## Wagner reciprocity and the conversion between $\varepsilon$ and $e$

Component 1 is the solvent, and components $2,\dots,m$ are solutes. Temperature $T$ and pressure $P$ are fixed throughout. The amounts are $n_k$, with $n=\sum_k n_k$ and $x_k=n_k/n$. The solute fractions $x_2,\dots,x_m$ are the independent composition variables, so a derivative with respect to $x_j$ holds the other solute fractions fixed and lets the solvent make up the balance, $x_1=1-\sum_{k\ge2}x_k$.

The activity coefficient $\gamma_i$ is defined by $\mu_i=\mu_i^\circ+RT\ln(\gamma_i x_i)$, where $\mu_i^\circ$ depends on $T$ and $P$ alone. For solutes $i$ and $j$, the interaction coefficient on the mole-fraction scale is

$$\varepsilon_i^j=\lim_{x_1\to1}\frac{\partial\ln\gamma_i}{\partial x_j}.$$

The premise is that, for every solute, $\ln\gamma_i$ has a finite limit $\ln\gamma_i^0$ as $x_1\to1$, and that its first derivatives with respect to the solute fractions are continuous up to that limit. The Gibbs energy is taken to be twice continuously differentiable wherever all amounts are positive.

### Problem 1. From amounts to fractions

Let $F$ be a differentiable function of the solute fractions. Express $n\,\partial F/\partial n_j$, taken at fixed amounts of all other components, through derivatives with respect to the fractions. Find its limit at infinite dilution when the derivatives of $F$ stay finite.

**Solution.** Adding component $j$ changes both $n_j$ and $n$. Differentiating $x_k=n_k/n$ gives

$$\frac{\partial x_k}{\partial n_j}=\frac{\delta_{kj}-x_k}{n}.$$

The chain rule then yields, for a solute $j$,

$$n\frac{\partial F}{\partial n_j}=\frac{\partial F}{\partial x_j}-\sum_{k\ge2}x_k\frac{\partial F}{\partial x_k}.\qquad(1)$$

As $x_1\to1$, every solute fraction in the sum tends to zero while its derivative stays finite. The sum vanishes, and $n\,\partial F/\partial n_j\to\partial F/\partial x_j$.

### Problem 2. Reciprocity

Show that $\varepsilon_i^j=\varepsilon_j^i$ for any two solutes.

**Solution.** Define the excess Gibbs energy by

$$G^E=G-\sum_k n_k\mu_k^\circ-RT\sum_k n_k\ln x_k .$$

The derivative of the last sum with respect to $n_i$ is

$$\frac{\partial}{\partial n_i}\sum_k n_k\ln x_k=\ln x_i+\sum_k n_k\left(\frac{\delta_{ki}}{n_k}-\frac1n\right)=\ln x_i ,$$

because the second sum equals $1-1=0$. Since $\mu_i=\partial G/\partial n_i$, it follows that

$$RT\ln\gamma_i=\frac{\partial G^E}{\partial n_i}.$$

The order of the two differentiations of $G^E$ can be exchanged at positive amounts, so

$$\frac{\partial\ln\gamma_i}{\partial n_j}=\frac{\partial\ln\gamma_j}{\partial n_i}.$$

Multiply by $n$ and apply equation (1) to both sides:

$$\frac{\partial\ln\gamma_i}{\partial x_j}-\sum_{k\ge2}x_k\frac{\partial\ln\gamma_i}{\partial x_k}
=\frac{\partial\ln\gamma_j}{\partial x_i}-\sum_{k\ge2}x_k\frac{\partial\ln\gamma_j}{\partial x_k}.\qquad(2)$$

In the limit $x_1\to1$ both sums vanish, which leaves **Wagner's reciprocity relation**

$$\varepsilon_i^j=\varepsilon_j^i.\qquad(3)$$

### Problem 3. A model at finite composition

A ternary model solution has

$$\frac{G^E}{RT}=\frac{A_{12}n_1n_2+A_{13}n_1n_3+A_{23}n_2n_3}{n},$$

with constant $A_{12}$, $A_{13}$ and $A_{23}$ at the fixed temperature. Find $\varepsilon_2^3$ and $\varepsilon_3^2$. Decide whether the two derivatives also agree at finite solute content.

**Solution.** Let $Q=A_{12}x_1x_2+A_{13}x_1x_3+A_{23}x_2x_3$. Differentiation with respect to $n_2$ and $n_3$ gives

$$\ln\gamma_2=A_{12}x_1+A_{23}x_3-Q,\qquad \ln\gamma_3=A_{13}x_1+A_{23}x_2-Q .$$

With $x_1=1-x_2-x_3$, the cross derivatives are

$$\frac{\partial\ln\gamma_2}{\partial x_3}=A_{23}-A_{12}+A_{12}x_2-A_{13}(x_1-x_3)-A_{23}x_2,$$

$$\frac{\partial\ln\gamma_3}{\partial x_2}=A_{23}-A_{13}+A_{13}x_3-A_{12}(x_1-x_2)-A_{23}x_3 .$$

At infinite dilution both reduce to

$$\varepsilon_2^3=\varepsilon_3^2=A_{23}-A_{12}-A_{13}.$$

The coefficient therefore contains the two solute–solvent parameters as well as the solute–solute parameter. At finite content, subtraction gives

$$\frac{\partial\ln\gamma_2}{\partial x_3}-\frac{\partial\ln\gamma_3}{\partial x_2}=(A_{13}-A_{12})(x_2+x_3)+A_{23}(x_3-x_2).$$

This difference is not zero for general parameters and compositions. Equation (3) is a statement about the limiting slopes; at finite composition its place is taken by equation (2), which includes the sums.

### Problem 4. What an asymmetric pair would do to the solvent

Suppose that someone assigns different values to $\varepsilon_2^3$ and $\varepsilon_3^2$ in a ternary solution. To second order in the solute fractions, find $\ln\gamma_1$ at the composition $(X_2,X_3)$ by integrating the Gibbs–Duhem equation along two paths: first adding solute 2 and then solute 3, and the reverse.

**Solution.** At constant $T$ and $P$, the Gibbs–Duhem equation reads $\sum_k x_k\,d\ln\gamma_k=0$. To the order needed, $x_1$ may be replaced by 1 and the solute derivatives by their limits:

$$d\ln\gamma_1=-\sum_{i=2}^3\sum_{j=2}^3x_i\,\varepsilon_i^j\,dx_j .$$

Along the first path, $x_3=0$ during the first leg and $x_2=X_2$ during the second. The integral is

$$\ln\gamma_1^{(a)}=-\tfrac12\varepsilon_2^2X_2^2-\varepsilon_2^3X_2X_3-\tfrac12\varepsilon_3^3X_3^2 .$$

The reverse path gives the same expression with $\varepsilon_3^2$ in the middle term. Hence

$$\ln\gamma_1^{(a)}-\ln\gamma_1^{(b)}=(\varepsilon_3^2-\varepsilon_2^3)X_2X_3 .$$

Since $\ln\gamma_1$ is a function of composition, the difference must vanish, which requires equation (3). An asymmetric pair would give the solvent an activity that depends on the order of the additions.

### Problem 5. Mass percent and the change of standard state

Let $w_k$ be the mass percent of component $k$, treated as a pure number, and $M_k$ its molar mass. The mass-percent activity coefficient $f_i$ of a solute is defined so that $f_iw_i$ is its activity and $f_i\to1$ as $x_1\to1$. Express $x_j$ and $f_i$ through the solute mass percents.

**Solution.** In a sample of 100 mass units, the amount of component $k$ is proportional to $w_k/M_k$, and the solvent has $w_1=100-\sum_{k\ge2}w_k$. The sum of these amounts is

$$\sum_k\frac{w_k}{M_k}=\frac{100}{M_1}D,\qquad D=1+\sum_{k\ge2}\frac{M_1-M_k}{100\,M_k}\,w_k .$$

Therefore

$$x_j=\frac{M_1w_j}{100\,M_jD}.\qquad(4)$$

Both activities describe the same chemical potential with different standard states. At fixed $T$ and $P$ they differ by a constant factor $K_i$:

$$\gamma_ix_i=K_if_iw_i .$$

At infinite dilution $D\to1$, $\gamma_i\to\gamma_i^0$ and $f_i\to1$, so $K_i=\gamma_i^0M_1/(100M_i)$. Inserting this and equation (4) gives

$$\ln f_i=\ln\gamma_i-\ln\gamma_i^0-\ln D.\qquad(5)$$

The term $-\ln D$ arises because the ratio $x_i/w_i$ depends on the amounts of all solutes whose molar mass differs from that of the solvent.

### Problem 6. Conversion between the coefficients

The interaction coefficient on the mass-percent scale uses the decadic logarithm:

$$e_i^j=\lim_{x_1\to1}\frac{\partial\log_{10}f_i}{\partial w_j},$$

where the other solute mass percents are held fixed. Derive the relation between $\varepsilon_i^j$ and $e_i^j$. What is $e_i^j$ when $\varepsilon_i^j=0$?

**Solution.** Differentiate equation (4) at zero solute content. The numerator of $x_k$ vanishes there, so the derivative of $D$ does not contribute:

$$\left.\frac{\partial x_k}{\partial w_j}\right|_0=\delta_{kj}\frac{M_1}{100M_j}.$$

Equation (5) then gives

$$\ln10\;e_i^j=\varepsilon_i^j\frac{M_1}{100M_j}-\frac{M_1-M_j}{100M_j}.$$

Define $\Lambda=100\ln10$, whose value is 230.3. Multiplication by $100M_j/M_1$ and rearrangement give

$$\varepsilon_i^j=\Lambda\frac{M_j}{M_1}e_i^j+\frac{M_1-M_j}{M_1}.\qquad(6)$$

The molar mass of the added solute $j$ appears here; that of the solute $i$, whose activity coefficient responds, does not. The derivation also holds for $i=j$.

Setting $\varepsilon_i^j=0$ gives

$$e_i^j=\frac{M_j-M_1}{\Lambda M_j}.$$

This is negative when the added solute is lighter than the solvent. A zero coefficient on one scale thus implies a zero coefficient on the other only if $M_j=M_1$.

### Problem 7. Reciprocity on the mass-percent scale

Find $e_j^i$ from $e_i^j$. Under what condition on the molar masses are the two equal for every value of $e_i^j$?

**Solution.** Write equation (6) for both orders of the indices, use equation (3), and multiply by $M_1$:

$$\Lambda M_je_i^j+M_1-M_j=\Lambda M_ie_j^i+M_1-M_i .$$

The solvent mass cancels. Solving for the second coefficient gives

$$e_j^i=\frac{M_j}{M_i}e_i^j+\frac{M_i-M_j}{\Lambda M_i}.\qquad(7)$$

For the two coefficients to agree whatever the value of $e_i^j$, the factor $M_j/M_i$ must be 1. The second term then vanishes too, so the condition is $M_i=M_j$.

For unequal masses, equality occurs at one value. Setting $e_j^i=e_i^j$ in equation (7) gives $(M_i-M_j)e_i^j=(M_i-M_j)/\Lambda$, and hence $e_i^j=1/\Lambda$.

### Problem 8. Carbon and silicon in liquid iron

Consider a model of liquid iron containing carbon and silicon at fixed $T$ and $P$. The molar masses correspond to 55.845 amu for Fe, 12.011 amu for C and 28.085 amu for Si. The effect of silicon on carbon is an assumed parameter of the model, $e_\mathrm{C}^\mathrm{Si}=$ 0.08 per mass percent.

(a) Find the common mole-fraction coefficient.

(b) Find the effect of carbon on silicon, $e_\mathrm{Si}^\mathrm{C}$.

(c) A trace of silicon is held at fixed silicon activity while the carbon content rises from zero to 0.1 mass percent. Find the relative change of the silicon content to first order in the carbon content.

(d) A made-up second evaluation reports $e_\mathrm{Si}^\mathrm{C}=$ 0.20 per mass percent. Is it consistent with the assumed $e_\mathrm{C}^\mathrm{Si}$?

**Solution.** (a) Silicon is the added solute in $e_\mathrm{C}^\mathrm{Si}$, so $M_j=M_\mathrm{Si}$ in equation (6):

$$\varepsilon_\mathrm{C}^\mathrm{Si}=\Lambda\frac{M_\mathrm{Si}}{M_\mathrm{Fe}}e_\mathrm{C}^\mathrm{Si}+\frac{M_\mathrm{Fe}-M_\mathrm{Si}}{M_\mathrm{Fe}}.$$

The first term is 9.26 and the second is 0.497. Their sum is $\varepsilon_\mathrm{C}^\mathrm{Si}=$ 9.76, which by equation (3) is also $\varepsilon_\mathrm{Si}^\mathrm{C}$. It is positive, so in this model each solute raises the activity coefficient $\gamma$ of the other near infinite dilution.

(b) Equation (7) with $i=\mathrm{C}$ and $j=\mathrm{Si}$ reads

$$e_\mathrm{Si}^\mathrm{C}=\frac{M_\mathrm{Si}}{M_\mathrm{C}}e_\mathrm{C}^\mathrm{Si}+\frac{M_\mathrm{C}-M_\mathrm{Si}}{\Lambda M_\mathrm{C}}.$$

The first term is 0.187 and the second is −0.00581, both per mass percent. The result is $e_\mathrm{Si}^\mathrm{C}=$ 0.181 per mass percent. It exceeds $e_\mathrm{C}^\mathrm{Si}$ although the mole-fraction coefficients are equal: one mass percent of carbon contains more atoms than one mass percent of silicon.

(c) Fixed silicon activity means that $f_\mathrm{Si}w_\mathrm{Si}$ is constant. For a trace of silicon, $f_\mathrm{Si}$ depends on the carbon content alone, so to first order

$$\delta\ln w_\mathrm{Si}=-\ln10\;e_\mathrm{Si}^\mathrm{C}\,\delta w_\mathrm{C}.$$

The silicon content falls by 4.17 percent of its initial value.

(d) Equation (6), now with carbon as the added solute, converts the second evaluation to $\varepsilon_\mathrm{Si}^\mathrm{C}=$ 10.7. This differs from the value 9.76 found in (a). The two mass-percent coefficients therefore cannot both be limiting slopes of the same solution at the same $T$ and $P$. To agree with the second evaluation, the effect of silicon on carbon would have to be $e_\mathrm{C}^\mathrm{Si}=$ 0.0880 per mass percent, by equation (7) with the indices exchanged.

The lines marking the assumed $e_\mathrm{C}^\mathrm{Si}=$ 0.08 and the reported $e_\mathrm{Si}^\mathrm{C}=$ 0.20, both per mass percent, cross above the sloping line of pairs that reciprocity allows. That sloping line is equation (7), plotted as $e_\mathrm{Si}^\mathrm{C}$ against $e_\mathrm{C}^\mathrm{Si}$ with the molar masses fixed at 12.011 amu for C and 28.085 amu for Si. It reaches the reported value only at $e_\mathrm{C}^\mathrm{Si}=$ 0.0880 per mass percent, to the right of the assumed one.

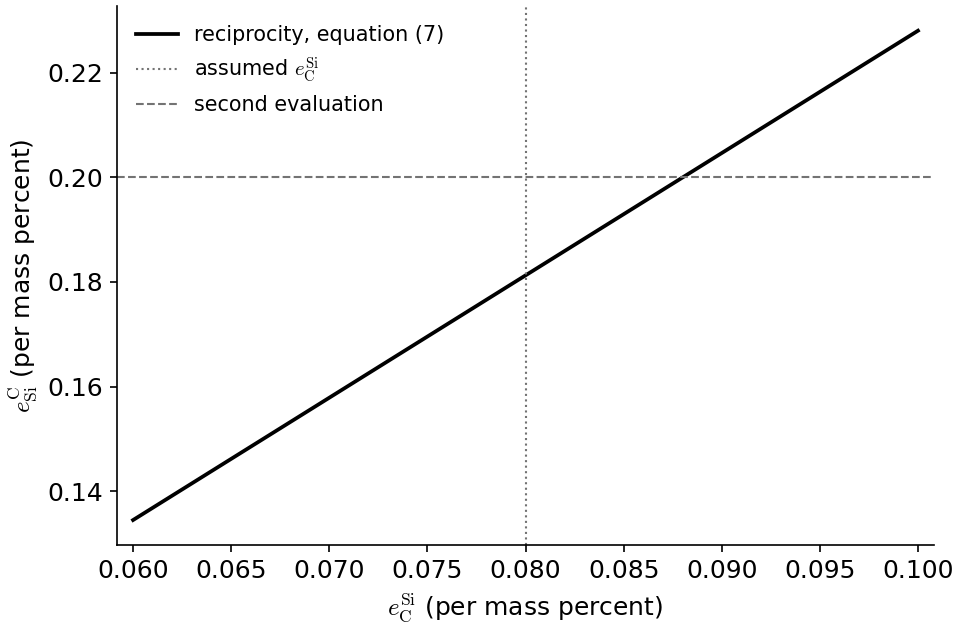

